LINDHARD POWER-LAW CROSS-SECTION: PROBLEMS WITH SOLUTIONS

Conventions. An ion of mass M₁ and laboratory kinetic energy E = M₁v²/2 meets a free atom of mass M₂ at rest. The motion is classical, non-relativistic and elastic. The potential energy at separation r is V(r) = K r^(−s), with K > 0 and s ≥ 1, and m = 1/s. The impact parameter is b, the centre-of-mass scattering angle is θ, and T is the kinetic energy given to the struck atom. The reduced mass is μ = M₁M₂/(M₁ + M₂), and the centre-of-mass energy is Ec = μv²/2. Γ is the gamma function.

PROBLEM 1. Momentum transfer in the impulse approximation

Let the relative motion follow a straight line at constant speed v, passing the atom at distance b. Find the momentum p(b) given to the atom.

Solution. Put x = vt along the line, so that r² = b² + x². The force has magnitude −dV/dr = sK r^(−s−1). Its component along the line is odd in x and integrates to zero. Its transverse component carries the factor b/r, and dt = dx/v gives

p(b) = (sKb/v) ∫ (b² + x²)^(−(s+2)/2) dx, with x from −∞ to ∞.

The substitution x = by takes out a factor b^(−s−1). The remaining integral is

∫ (1 + y²)^(−(s+2)/2) dy = √π Γ((s+1)/2) / Γ(s/2 + 1).

With Γ(s/2 + 1) = (s/2) Γ(s/2) the answer becomes

p(b) = G K / (v b^s),  G = 2√π Γ((s+1)/2) / Γ(s/2).

Two values are needed below: G = 2 for s = 1, and G = 4 for s = 3.

PROBLEM 2. From small angles to wide angles

(a) Express T through θ without any approximation in the angle.
(b) Extend the impulse result to all angles and find b as a function of T.

Solution. (a) An elastic collision turns the relative velocity through θ and keeps its magnitude v. The momentum given to the atom is therefore

q = 2μv sin(θ/2).

Since the atom starts at rest, T = q²/(2M₂). Inserting v² = 2E/M₁ gives

T = Tm sin²(θ/2),  Tm = 4M₁M₂E/(M₁ + M₂)².

(b) At small angles q becomes μvθ, and to first order in K this equals p(b). The extrapolation is the model premise that

2μv sin(θ/2) = p(b)

holds for all 0 < θ ≤ π. It keeps the exact kinematics of part (a) and the small-angle dynamics of Problem 1. Then

T = p(b)²/(2M₂) = M₁G²K² / (4M₂E b^(2s)),

and solving for b² gives

b² = [M₁G²K² / (4M₂E T)]^m.

The largest transfer Tm belongs to a smallest impact parameter b_min > 0, fixed by p(b_min) = 2μv. Each T between 0 and Tm belongs to one b ≥ b_min. The premise assigns no angle to b < b_min, and such collisions are left out of the extrapolated cross-section.

PROBLEM 3. The power law

(a) Derive the differential cross-section dσ for a transfer between T and T + dT.
(b) Compare it with Rutherford's law for s = 1.

Solution. (a) The ring between b and b + db has area 2πb|db| = π|d(b²)|. In Problem 2, b² is proportional to T^(−m), so |d(b²)| = m b² dT/T. Hence

dσ = C E^(−m) T^(−1−m) dT,  0 < T ≤ Tm,

C = π m (M₁/M₂)^m (GK/2)^(2/s).

C contains the masses and the parameters K and s of the potential. It contains neither E nor T. The exponent m = 1/s sets both the energy dependence and the shape of the recoil spectrum.

(b) For s = 1, G = 2 and the formula gives

dσ = π (M₁/M₂) K² dT/(E T²).

The exact Coulomb orbit obeys b = (K/2Ec) cot(θ/2), so that

b² = (K/2Ec)² [1/sin²(θ/2) − 1].

The extrapolated relation gives b² = (K/2Ec)²/sin²(θ/2). The two differ by a constant, which drops out of d(b²). The extrapolated law is thus Rutherford's law at every angle, although its b(θ) is not the exact one.

PROBLEM 4. Error of the extrapolation at head-on impact

For the same potential K r^(−s), find the ratio ρ of the extrapolated dσ/dT to the exact classical dσ/dT in the limit T → Tm. Evaluate it for s = 3.

Solution. Conservation of energy and angular momentum gives the exact deflection

θ = π − 2 ∫ b dr / [r² √(1 − V(r)/Ec − b²/r²)], with r from r_min to ∞,

where r_min is the zero of the root. For b → 0, r_min tends to R = (K/Ec)^m. With u = R/r the leading term is

π − θ = 2bJ/R,

J = ∫ du/√(1 − u^s) = √π Γ(1 + m)/Γ(1/2 + m), with u from 0 to 1.

Let τ = T/Tm = sin²(θ/2). Near θ = π this is τ = 1 − b²J²/R², and therefore

exact: dσ/dτ = π|d(b²)/dτ| = πR²/J² at τ = 1.

The extrapolated relation of Problem 2 reads b^s = GK/(4Ec √τ), or b² = (G/4)^(2/s) R² τ^(−m). This gives

extrapolated: dσ/dτ = πm (G/4)^(2/s) R² at τ = 1.

The ratio is

ρ = m J² (G/4)^(2/s).

For s = 1, J = 2 and G = 2, so ρ = 1, in agreement with Problem 3. For s = 3, G = 4 and ρ = J²/3 = 0.655. The power law with m = 1/3 thus lies below the exact cross-section of its own r^(−3) potential at head-on impact. At small angles the two agree by construction.

The impact parameter b, in units of R, is varied from b_min = R upward in the plot, which shows the exact and the extrapolated scattering angle for s = 3. The two curves approach each other at large b. Towards b_min the extrapolated angle rises to π, while the exact orbit is deflected far less.

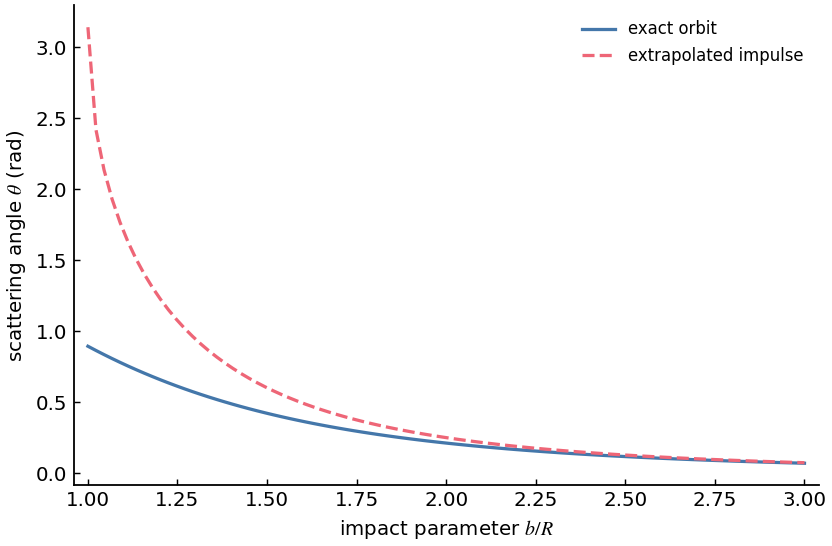

PROBLEM 5. Integrals over the recoil spectrum

For 0 < m < 1 find
(a) the cross-section σ(T₁) for transfers between T₁ and Tm,
(b) the stopping cross-section S = ∫ T dσ over 0 < T ≤ Tm,
(c) the fraction f(T₁) of S that comes from transfers above T₁.

Solution. (a) Integrating T^(−1−m) gives

σ(T₁) = (C/m) E^(−m) [T₁^(−m) − Tm^(−m)].

This grows without bound for T₁ → 0, because the potential has no cut-off at large r.

(b) The extra factor T makes the integral converge at its lower end:

S = C E^(−m) Tm^(1−m)/(1 − m).

As Tm is proportional to E, S varies as E^(1−2/s).

(c) The part of S below T₁ is proportional to T₁^(1−m), so

f(T₁) = 1 − (T₁/Tm)^(1−m).

PROBLEM 6. Germanium self-recoils at 5 keV

A germanium atom recoiling with E = 5 keV strikes a free germanium atom of the same mass at rest. Take m = 1/3. The strength of the potential is set by an assumed value V₀ = 400 eV at an assumed reference distance r₀ = 0.1 nm, so that K = V₀r₀³. The lower transfer limit is T₁ = 15 eV. Find C, the recoil spectrum at both ends, σ(T₁), S and f(T₁).

Solution. All numbers that depend on V₀ and r₀ are results of this model pair.

Step 1: constants. Here s = 3 and G = 4. Equal masses give M₁/M₂ = 1 and Tm = E. Problem 3 then yields

C = (π/3)(GK/2)^(2/3) = (π/3) r₀² (2V₀)^(2/3) = 0.902 eV^(2/3) nm².

The law for this pair is

dσ = C E^(−1/3) T^(−4/3) dT,  0 < T ≤ E.

Step 2: recoil spectrum. Written with V₀ and r₀,

dσ/dT = (π/3) r₀² [4V₀²/(E T)]^(1/3) / T.

At T = T₁ this is 0.00143 nm²/eV. At T = E it is 6.17 × 10⁻⁷ nm²/eV. The ratio of the two is (E/T₁)^(4/3) = 2310. By Problem 4 the exact classical value for the same r^(−3) potential at T = E is larger by the factor 1/ρ, which makes it 9.42 × 10⁻⁷ nm²/eV.

Step 3: cross-section above T₁. From Problem 2,

b(T) = r₀ [4V₀²/(E T)]^(1/6).

This gives b(T₁) = 0.143 nm and b_min = b(E) = 0.0543 nm. The cross-section is the area of the ring between them:

σ(T₁) = π[b(T₁)² − b_min²] = 0.0549 nm².

The formula of Problem 5(a) gives the same value, since C/m = πr₀²(2V₀)^(2/3).

Step 4: stopping. With Tm = E and m = 1/3, Problem 5(b) becomes

S = (3/2) C E^(1/3) = (π/2) r₀² (4V₀²E)^(1/3) = 23.1 eV nm².

The fraction of S from transfers above T₁ is

f(T₁) = 1 − (T₁/E)^(2/3) = 0.979.

Half of S comes from transfers above the energy T½ at which (T½/E)^(2/3) = 1/2. This is T½ = 2^(−3/2) E = 1770 eV. The spectrum falls with T, yet half of the mean energy transfer is carried by recoils above this energy.

Step 5: a change of beam energy. If E is halved, C stays the same. At any fixed T ≤ E/2 the value of dσ/dT rises by the factor 2^(1/3) = 1.26, while S falls by the same factor, because here 1 − 2/s = 1/3.

Final answer. For the germanium pair with m = 1/3,

dσ = C E^(−1/3) T^(−4/3) dT,  C = 0.902 eV^(2/3) nm²,  0 < T ≤ E,

where the value of C rests on the assumed V₀ and r₀, and the exponents follow from V ∝ r^(−3) and the extrapolated impulse premise.